# Spin memory loss at a depolarising interface

In a Co/Cu/Pt stack, a precessing Co magnetisation drives a spin current through the Cu spacer towards the Pt. If the Cu/Pt interface flips spins, part of this current relaxes in the interface and does not reach the Pt. This is spin memory loss. We derive the fraction that passes,

$$
T=\frac{r_I}{r_I\cosh\delta+r_N\coth(t/\lambda)\,\sinh\delta},\qquad r_I=\frac{r_b}{\delta},\qquad r_N=\rho\lambda .
$$

Here $r_b$ is the resistance-area product of the interface and $\delta$ its spin-flip parameter. The Pt has resistivity $\rho$, spin diffusion length $\lambda$ and thickness $t$. The fraction $T$ refers to the net spin current entering the interface, which is the pumped current minus the backflow into the Co. Section 7 supplies the backflow factor.

## 1. Geometry and premises

The $z$ axis is normal to the layers and points from the Co to the Pt. Subscripts 0 to 3 label four planes:

- plane 0 is the Cu side of the Co/Cu contact;
- plane 1 is the Cu side of the Cu/Pt interface;
- plane 2 is the Pt side of that interface;
- plane 3 is the outer surface of the Pt.

The results hold under five premises.

**P1. Linear spin diffusion.** The layers are laterally uniform and no charge current flows along $z$. Each nonmagnetic layer $a$ conducts through two spin channels of equal resistivity $2\rho_a$, so that its total resistivity is $\rho_a$. Its spin density relaxes at a rate $1/\tau_a$ that is the same for all spin directions.

**P2. Quasi-static response.** The spin density follows the source instantaneously. Its time derivative and its precession in a magnetic field are dropped from the spin balance.

**P3. Interface.** The Cu/Pt interface is represented by a uniform layer obeying P1, with thickness $t_I$, resistivity $\rho_I$ and spin diffusion length $\lambda_I$. The electrochemical potential and the flux of each spin channel are continuous at both of its faces.

**P4. Heavy metal.** No spin current crosses the outer surface of the Pt, and no in-plane current is applied. The spin Hall effect is confined to the Pt and is kept to first order in the spin Hall angle. It converts spin current into charge current, and the second-order feedback of that charge current on the spin current is dropped.

**P5. Spacer and source.** The Cu spacer conserves spin. The Co/Cu contact obeys the spin-pumping boundary condition with a real mixing conductance and no spin flip of its own.

## 2. Transport equations

Choose a spin axis $\mathbf s$. Let $\mu_\uparrow$ and $\mu_\downarrow$ be the electrochemical potentials of electrons with spin along and against $\mathbf s$, and let $\Phi_\uparrow$ and $\Phi_\downarrow$ be their particle flux densities along $+z$. With the elementary charge $e>0$, define

$$
v=\frac{\mu_\uparrow-\mu_\downarrow}{2e},\qquad j=e\,(\Phi_\uparrow-\Phi_\downarrow). \tag{1}
$$

The spin accumulation $v$ is then a voltage and the spin current $j$ is a current density, so $v/j$ is a resistance-area product. Each electron carries angular momentum $\pm\hbar/2$, which makes the angular momentum flux $J=\hbar j/2e$.

By P1, Ohm's law for channel $\sigma$ reads $e\Phi_\sigma=-(2e\rho_a)^{-1}\,d\mu_\sigma/dz$. Subtracting the two channels and using (1) gives

$$
\frac{dv}{dz}=-\rho_a\,j. \tag{2}
$$

Let $\nu_a$ be the density of states per spin and per volume at the Fermi level. The electrostatic potential is common to both channels and cancels in their difference, so the excess spin density is $n_\uparrow-n_\downarrow=\nu_a(\mu_\uparrow-\mu_\downarrow)=2e\nu_a v$. By P2, the divergence of the spin flux balances relaxation:

$$
\frac{d}{dz}(\Phi_\uparrow-\Phi_\downarrow)=-\frac{n_\uparrow-n_\downarrow}{\tau_a}.
$$

Multiplying by $e$ gives

$$
\frac{dj}{dz}=-\frac{2e^2\nu_a}{\tau_a}\,v=-\frac{v}{\rho_a\lambda_a^2},\qquad \lambda_a^2\equiv\frac{\tau_a}{2e^2\nu_a\rho_a}. \tag{3}
$$

With the Einstein relation for a degenerate electron gas, $1/\rho_a=2e^2\nu_aD_a$, this definition becomes $\lambda_a^2=D_a\tau_a$, where $D_a$ is the diffusion constant.

Since relaxation is isotropic and precession is dropped, (2) and (3) hold with the same coefficients for any choice of $\mathbf s$. Each Cartesian component of the spin-space vectors $\mathbf v$ and $\mathbf j$ therefore obeys them separately.

## 3. Transfer matrix of one layer

Differentiating (2) and inserting (3) gives $d^2v/dz^2=v/\lambda_a^2$. Both $v$ and $j$ are thus combinations of hyperbolic functions of $z/\lambda_a$.

Let the layer occupy $0\le z\le d_a$, with values $v_R$ and $j_R$ at its right face $z=d_a$. Define the spin resistance $r_a=\rho_a\lambda_a$ and the scaled distance from the right face, $u=(d_a-z)/\lambda_a$. Then

$$
v=v_R\cosh u+r_a\,j_R\sinh u,\qquad j=j_R\cosh u+\frac{v_R}{r_a}\sinh u. \tag{4}
$$

These expressions take the required values at $u=0$. Because $d/dz=-\lambda_a^{-1}\,d/du$, they give $dv/dz=-r_aj/\lambda_a$ and $dj/dz=-v/(r_a\lambda_a)$, which are (2) and (3). A linear first-order system has a unique solution for given values at one point, so (4) is the solution.

At the left face $u=x_a\equiv d_a/\lambda_a$, and (4) becomes

$$
\begin{pmatrix}v_L\\ j_L\end{pmatrix}
=\begin{pmatrix}\cosh x_a & r_a\sinh x_a\\ r_a^{-1}\sinh x_a & \cosh x_a\end{pmatrix}
\begin{pmatrix}v_R\\ j_R\end{pmatrix}. \tag{5}
$$

Where $v$ and $j$ are continuous, the right-face values of one layer are the left-face values of the next. The matrices of successive layers then multiply.

## 4. The Pt layer as a load

For the Pt, $x_a=t/\lambda$ and $r_a=r_N=\rho\lambda$. By P4, $j_3=0$, so (5) gives

$$
v_2=v_3\cosh(t/\lambda),\qquad j_2=\frac{v_3}{r_N}\sinh(t/\lambda).
$$

Dividing eliminates $v_3$:

$$
Z_N\equiv\frac{v_2}{j_2}=r_N\coth(t/\lambda). \tag{6}
$$

The Pt acts on the interface as a load $Z_N$, the accumulation needed at plane 2 per unit of absorbed spin current. This load tends to $r_N$ for $t\gg\lambda$ and grows as $\rho\lambda^2/t$ for $t\ll\lambda$.

## 5. The interface

The two interface parameters are defined by

$$
r_b=\rho_I t_I,\qquad \delta=\frac{t_I}{\lambda_I}. \tag{7}
$$

In this convention each spin channel has the resistance-area product $2r_b$, and the two in parallel give $r_b$. The square $\delta^2=(t_I^2/D_I)/\tau_I$ is the ratio of the diffusion time across the layer to the spin relaxation time in it.

The spin resistance of the layer is

$$
r_I=\rho_I\lambda_I=\rho_I t_I\,\frac{\lambda_I}{t_I}=\frac{r_b}{\delta}.
$$

Equation (5) with $x_a=\delta$ then connects planes 1 and 2:

$$
v_1=v_2\cosh\delta+r_I\,j_2\sinh\delta, \tag{8}
$$

$$
j_1=j_2\cosh\delta+\frac{v_2}{r_I}\sinh\delta. \tag{9}
$$

The three layer parameters enter through the two combinations in (7). We may therefore let $t_I\to0$ at fixed $r_b$ and $\delta$, which turns (8) and (9) into boundary conditions at a sharp interface. For $\delta\to0$ at fixed $r_b$ they reduce to $j_1=j_2$ and $v_1-v_2=r_bj_2$, the conditions for a spin-conserving resistor.

To see what P3 assumes about a sharp interface, define

$$
r_\pi=r_I\sinh\delta,\qquad G_\pi=\frac{\tanh(\delta/2)}{r_I}.
$$

The identities $\sinh\delta\,\tanh(\delta/2)=\cosh\delta-1$ and $(1+\cosh\delta)\tanh(\delta/2)=\sinh\delta$ bring (8) and (9) into the form

$$
v_1-v_2=r_\pi\,(j_2+G_\pi v_2),\qquad j_1-j_2=G_\pi\,(v_1+v_2).
$$

These are Kirchhoff's laws for a series resistance $r_\pi$ with a spin-flip conductance $G_\pi$ on each face. Conversely, any positive pair $r_\pi$, $G_\pi$ fixes $\delta$ through $\cosh\delta=1+r_\pi G_\pi$, and then $r_b=r_\pi\delta/\sinh\delta$. Premise P3 is thus equivalent to a linear, resistive interface with equal spin-flip conductances on its two faces.

## 6. The transmitted fraction

Insert the load condition $v_2=Z_Nj_2$ into (9):

$$
j_1=j_2\left(\cosh\delta+\frac{Z_N}{r_I}\sinh\delta\right).
$$

Solving for $j_2/j_1$ and using (6) gives the result:

$$
\boxed{\,T\equiv\frac{j_2}{j_1}=\frac{r_I}{r_I\cosh\delta+r_N\coth(t/\lambda)\,\sinh\delta}\,} \tag{10}
$$

The derivation used P1 to P4. It did not use P5, so (10) holds for any source that feeds a spin current into plane 1.

### Where the missing current goes

By (3), the spin current absorbed per unit thickness of the interface layer is $v/(\rho_I\lambda_I^2)$. Integrating with the profile (4) gives

$$
\int_0^{t_I}\frac{v\,dz}{\rho_I\lambda_I^2}
=\frac{1}{r_I}\int_0^\delta\left(v_2\cosh u+r_Ij_2\sinh u\right)du
=\frac{v_2}{r_I}\sinh\delta+j_2(\cosh\delta-1).
$$

By (9) this equals $j_1-j_2=(1-T)\,j_1$, so relaxation inside the interface accounts for the whole deficit. The first term is the relaxation caused by the accumulation $v_2$ that the Pt needs in order to absorb $j_2$. The second is caused by the additional accumulation that drives $j_2$ through the resistance of the interface.

### Consequences

Written in terms of $r_b$, the result is

$$
\frac1T=\cosh\delta+\frac{Z_N}{r_b}\,\delta\sinh\delta. \tag{11}
$$

**Bound.** For $\delta>0$ the second term is positive, so $T<1/\cosh\delta<1$. The bound $1/\cosh\delta$ is approached as $Z_N/r_b\to0$, where the Pt is a perfect spin sink. The fraction falls with increasing $\delta$ at fixed $r_b$ and rises with increasing $r_b$ at fixed $\delta$.

**Weak spin flip.** Expanding (11) at fixed $r_b$ and $Z_N$ gives

$$
T=1-\left(\frac12+\frac{Z_N}{r_b}\right)\delta^2+O(\delta^4).
$$

The loss starts at second order in $\delta$, with a coefficient that depends on the load.

**Comparison with exponential decay.** Since $\cosh\delta=\exp(\delta)-\sinh\delta$,

$$
\frac1T=\exp(\delta)+\left(\frac{Z_N}{r_I}-1\right)\sinh\delta.
$$

For $\delta>0$, the fraction equals $\exp(-\delta)$ at the matched load $Z_N=r_I$. It is larger for $Z_N<r_I$ and smaller for $Z_N>r_I$.

**Thickness dependence.** The function $\coth(t/\lambda)$ decreases with $t$, so for $\delta>0$ the fraction $T$ rises with the Pt thickness. Its limiting forms are

$$
T\simeq\frac{r_I}{r_N\sinh\delta}\,\frac{t}{\lambda}\quad(t\to0),\qquad
T_\infty=\frac{r_I}{r_I\cosh\delta+r_N\sinh\delta}\quad(t\to\infty).
$$

The transmitted fraction is therefore a property of the interface and the Pt layer together.

## 7. Pumped current and backflow

To find $j_1$ we need the load that the stack presents to the Co. Dividing (8) by (9), with $v_2=Z_Nj_2$, gives the input resistance of the interface:

$$
Z_1\equiv\frac{v_1}{j_1}=r_I\,\frac{Z_N\cosh\delta+r_I\sinh\delta}{r_I\cosh\delta+Z_N\sinh\delta}. \tag{12}
$$

A spin-conserving spacer is the limit $\lambda_a\to\infty$ of (5) at fixed resistivity and thickness. In this limit $r_a\sinh x_a\to r_{\rm Cu}\equiv\rho_{\rm Cu}d_{\rm Cu}$, the diagonal entries tend to 1 and the lower left entry vanishes. Hence

$$
j_0=j_1,\qquad v_0=(r_{\rm Cu}+Z_1)\,j_0. \tag{13}
$$

Let $\mathbf m$ be the unit vector along the Co magnetisation, and let $g$ be the mixing conductance per area in units of $e^2/h$. The spin-pumping boundary condition of P5 gives the angular momentum flux leaving the Co as

$$
\mathbf J_0=\frac{g}{4\pi}\left[\hbar\,\mathbf m\times\dot{\mathbf m}-2e\,\mathbf m\times(\mathbf v_0\times\mathbf m)\right]. \tag{14}
$$

The first term is the pumped flux and the second is the backflow. Both are perpendicular to $\mathbf m$.

Equation (13) holds for each spin component, so $\mathbf v_0$ is parallel to $\mathbf j_0$ and is perpendicular to $\mathbf m$ as well. It follows that $\mathbf m\times(\mathbf v_0\times\mathbf m)=\mathbf v_0$, and that $\mathbf v_0$ and $\mathbf j_0$ lie along $\mathbf m\times\dot{\mathbf m}$. Taking $\mathbf s$ in this direction at each instant and multiplying (14) by $2e/\hbar$ gives

$$
j_0=\frac{v_p-v_0}{r_m},\qquad v_p=\frac{\hbar}{2e}\,\lvert\mathbf m\times\dot{\mathbf m}\rvert,\qquad r_m=\frac{h}{2e^2g}. \tag{15}
$$

The Co acts as a source of voltage $v_p$ with internal resistance $r_m$. The pumped current before backflow is $j_p=v_p/r_m$. With $r_s=r_m+r_{\rm Cu}$, equations (13) and (15) give the net current

$$
\frac{j_1}{j_p}=\frac{r_m}{r_s+Z_1}. \tag{16}
$$

The Co therefore loses angular momentum at the rate $(\hbar/4\pi)\,g_{\rm eff}\,\mathbf m\times\dot{\mathbf m}$ per area, with the effective mixing conductance

$$
g_{\rm eff}=g\,\frac{r_m}{r_s+Z_1}=\frac{h}{2e^2(r_s+Z_1)}. \tag{17}
$$

The share of the pumped current that reaches the Pt is the product of (10) and (16). Using $Z_1/T=Z_N\cosh\delta+r_I\sinh\delta$ together with (11), we obtain

$$
\frac{j_2}{j_p}=\frac{r_m}{(r_s+Z_N)\cosh\delta+r_b\,\dfrac{\sinh\delta}{\delta}+\dfrac{r_sZ_N}{r_b}\,\delta\sinh\delta}. \tag{18}
$$

Each term in the denominator grows with $\delta$. At fixed $r_b$, interfacial spin flip thus reduces the current delivered to the Pt.

The current drawn from the Co changes in the opposite sense. For $\delta>0$ and $j_2>0$, equation (4) makes $v$ positive throughout the interface layer, so by (3) $j$ decreases from $j_1$ to $j_2$. Integrating (2) across the layer then gives

$$
v_1=Z_Nj_2+\rho_I\int_0^{t_I}j\,dz<(Z_N+r_b)\,j_1.
$$

Hence $Z_1$ lies below its spin-conserving value $Z_N+r_b$. By (17), $g_{\rm eff}$ is larger than for a spin-conserving interface of the same $r_b$.

## 8. Effect on an inferred spin Hall angle

Consider a component of the spin polarisation that lies in the film plane. The spin Hall angle $\theta$ is defined so that this component of the spin current generates an in-plane charge current density $\theta j(z)$, perpendicular to the polarisation.

With $z$ measured from plane 2, equation (4) and $j_3=0$ give $j(z)=j_2\sinh[(t-z)/\lambda]/\sinh(t/\lambda)$. The generated charge current per unit width is

$$
K=\theta\int_0^t j\,dz=\theta\,j_2\,\lambda\,\frac{\cosh(t/\lambda)-1}{\sinh(t/\lambda)}=T\theta\,j_1\,\lambda\tanh\frac{t}{2\lambda}. \tag{19}
$$

The angular momentum loss of the Co determines $j_1$. An analysis that uses the correct $\lambda$ but takes $j_1$ as the current entering the Pt therefore returns $T\theta$ in place of $\theta$.

## 9. Numerical illustration

Take a model Co/Cu/Pt stack with a Cu thickness of 5 nm and a Pt thickness of 6 nm. All transport parameters in the following table are assumed round values, so the results describe this model stack and are not data for the real materials.

| Assumed parameter | Value |
|---|---|
| Interface resistance-area product $r_b$ | 1000 Ω nm², or 1.0 × 10⁻¹⁵ Ω m² |
| Interface spin-flip parameter $\delta$ | 0.8 |
| Pt resistivity $\rho$ | 200 Ω nm |
| Pt spin diffusion length $\lambda$ | 4 nm |
| Cu resistivity $\rho_{\rm Cu}$ | 40 Ω nm |
| Co/Cu mixing conductance $g$ | 15 nm⁻² |

The spin resistances are $r_I$ = 1250 Ω nm² and $r_N$ = 800 Ω nm². With $\coth(t/\lambda)$ = 1.105, the load (6) is $Z_N$ = 884 Ω nm². The two terms of (11) are 1.337 and 0.628, which gives

$T$ = **0.509**.

About half of the net spin current relaxes in the interface. Because $Z_N<r_I$, the fraction exceeds $\exp(-\delta)$ = 0.449. It lies below the thick-film value $T_\infty$ = 0.525 and the perfect-sink bound $1/\cosh\delta$ = 0.748.

The plot below shows $T$ from (10) against $\delta$ for Pt thicknesses of 6 nm and 1 nm, with $r_b$, $\rho$ and $\lambda$ fixed at their tabulated values. Both curves stay under the perfect-sink bound, and the thinner film, which is the larger load, receives the smaller fraction. Unlike $\exp(-\delta)$, they start with zero slope, and each falls below the exponential once $\delta$ passes the matched-load value $r_b/Z_N$, which is 1.13 for the 6 nm film.

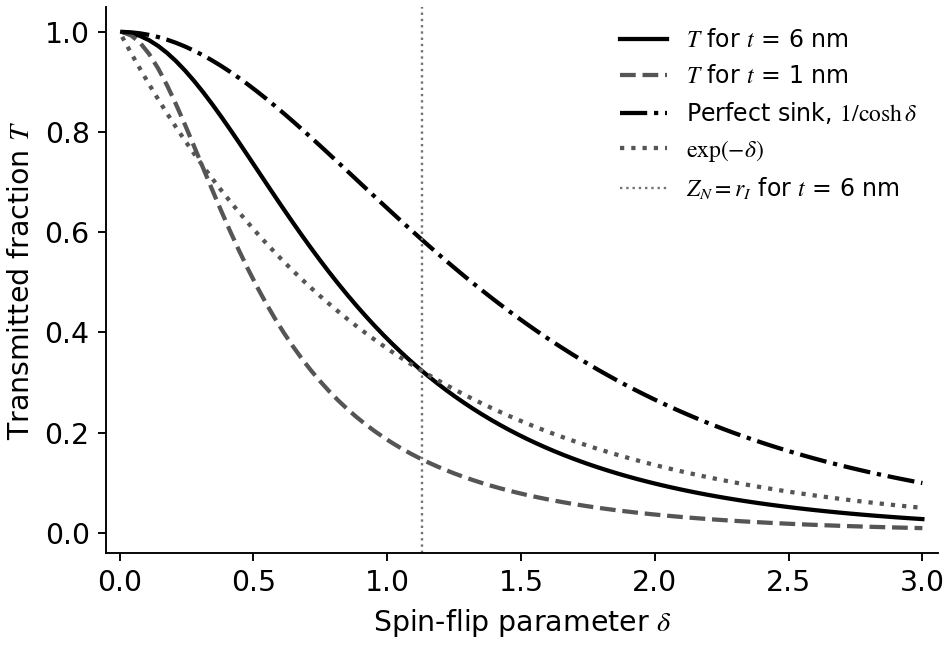

On the source side, $r_m$ = 860 Ω nm² and $r_{\rm Cu}$ = 200 Ω nm². Equations (12) and (16) to (18) give the following budget, shown next to that of a spin-conserving interface with the same $r_b$.

| Quantity | $\delta=0$ | $\delta$ = 0.8 |
|---|---|---|
| Input resistance $Z_1$ (Ω nm²) | 1880 | 1170 |
| Share of $j_p$ returned to the Co | 0.708 | 0.614 |
| Share of $j_p$ lost in the interface | 0 | 0.190 |
| Share of $j_p$ delivered to the Pt | 0.292 | 0.197 |
| $g_{\rm eff}$ (nm⁻²) | 4.38 | 5.80 |

In this model, interfacial spin flip raises the angular momentum loss of the Co by a factor of 1.32 while reducing the spin current in the Pt to 0.673 of its spin-conserving value. By (19), a spin Hall angle inferred without the interface loss must be multiplied by $1/T$ = 1.97 to recover $\theta$.